# Best-focus shift near the dipole-matched pitch

## Problem

A scanner with wavelength $\lambda=$ 13.5 nm and numerical aperture 0.55 prints lines of pitch $p=$ 20 nm. Two equal, mutually incoherent point poles illuminate the mask; their zeroth orders reach the wafer at sines $\pm s$, with $s=$ 0.32. The model takes an unobscured pupil, scalar fields and the same mask response for both poles. The captured first order has an assumed amplitude ratio $r=a_1/a_0=$ 0.6 and an assumed mask-induced phase $\varphi=$ 0.5 rad relative to the zeroth order.

1. Find the paraxial best focus and the contrast there.
2. Repeat the focus calculation for pitches of 21 nm and 22 nm, with the same $\varphi$.
3. Move the poles to the matched sine for the 20 nm pitch. What contrast can refocusing reach?

**Convention:** fields vary as $e^{-i\omega t}$, and $z$ is the displacement of the image plane from nominal focus along the propagation direction.

## Solution

**Captured orders.** The pole at $+s$ sends its orders to sines $s+m\lambda/p$. In all cases here, $\lambda/p-s$ lies inside the aperture, while $\lambda/p+s$ and $2\lambda/p-s$ lie outside. Each pole therefore forms a two-beam image from sines $s$ and $s-\lambda/p$, or their mirror images.

**Defocus phase.** A wave at sine $u$ acquires the phase $2\pi z\sqrt{1-u^2}/\lambda$. To second order in $u$, this is a common constant minus $\pi z u^2/\lambda$. The first order's phase relative to the zeroth is then

$$\Phi(z)=\varphi-\frac{\pi z}{\lambda}\left[\left(s-\frac{\lambda}{p}\right)^2-s^2\right]=\varphi-\frac{\pi z}{p}\left(\frac{\lambda}{p}-2s\right).$$

**Contrast.** The poles give fringes $\cos(2\pi x/p-\Phi)$ and $\cos(2\pi x/p+\Phi)$, displaced in opposite directions. Averaging their intensities gives

$$I=a_0^2+a_1^2+2a_0a_1\cos\Phi\cos\frac{2\pi x}{p},$$

$$C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=C_0\lvert\cos\Phi\rvert,\qquad C_0=\frac{2r}{1+r^2}.$$

For $|\varphi|<\pi/2$, the contrast maximum nearest $z=0$ has $\Phi=0$:

$$z_{\mathrm{best}}=\frac{\varphi\,p}{\pi(\lambda/p-2s)}.$$

**1. The 20 nm pitch.** Here $\lambda/p-2s=$ 0.0350, so

$$z_{\mathrm{best}}=\frac{0.5\times 20\ \mathrm{nm}}{\pi\times 0.0350}=90.9\ \mathrm{nm}.$$

Refocusing raises the contrast from 0.774 at $z=0$ to $C_0=$ 0.882. Keeping the full square root in the defocus phase gives a best focus of 85.6 nm.

**2. Approaching the match.** The denominator vanishes at $p=\lambda/(2s)=$ 21.09 nm.

| Pitch (nm) | $\lambda/p-2s$ | $z_{\mathrm{best}}$ (nm) |
|---:|---:|---:|
| 20 | 0.0350 | 90.9 |
| 21 | 0.00286 | 1170 |
| 22 | −0.0264 | −133 |

For fixed $\varphi\ne0$, the shift diverges at the match and changes sign across it.

**3. Matched poles.** For the 20 nm pitch, the matched sine is $s=\lambda/(2p)=$ 0.3375. The two orders now lie at $s$ and $-s$, so defocus gives them equal phases, even with the full square root. Thus $\Phi=\varphi$ at every $z$, and

$$C=C_0\lvert\cos\varphi\rvert=0.774.$$

Refocusing cannot raise this value. The mask phase leaves the contrast at a fraction $\lvert\cos\varphi\rvert=$ 0.878 of $C_0$; recovering $C_0$ with these poles requires changing $\varphi$ itself to zero or a multiple of $\pi$.

Contrast $C$ is plotted against defocus $z$ in the paraxial model, with $r=$ 0.6 and $\varphi=$ 0.5 rad held fixed, for the three pitches at $s=$ 0.32 and for the 20 nm pitch with matched poles. All four curves meet at $z=0$, but the 20 nm and 22 nm pitches at $s=$ 0.32 peak on opposite sides of nominal focus, while the 21 nm curve rises only slowly toward a maximum far outside the plotted range. With matched poles the curve is flat, so no refocusing reaches $C_0$.

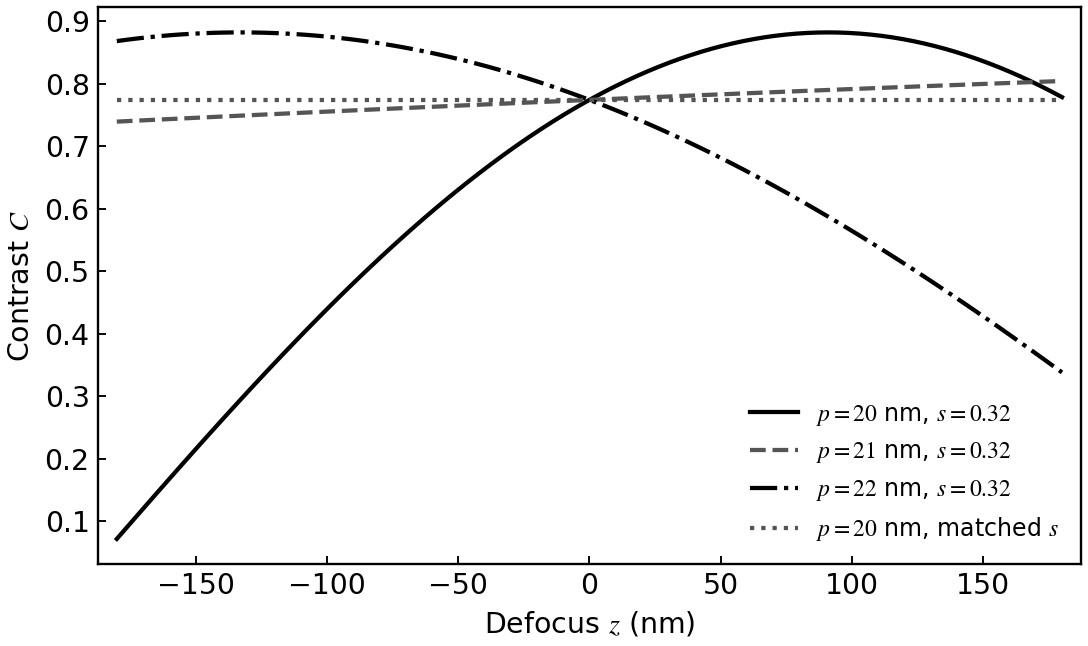

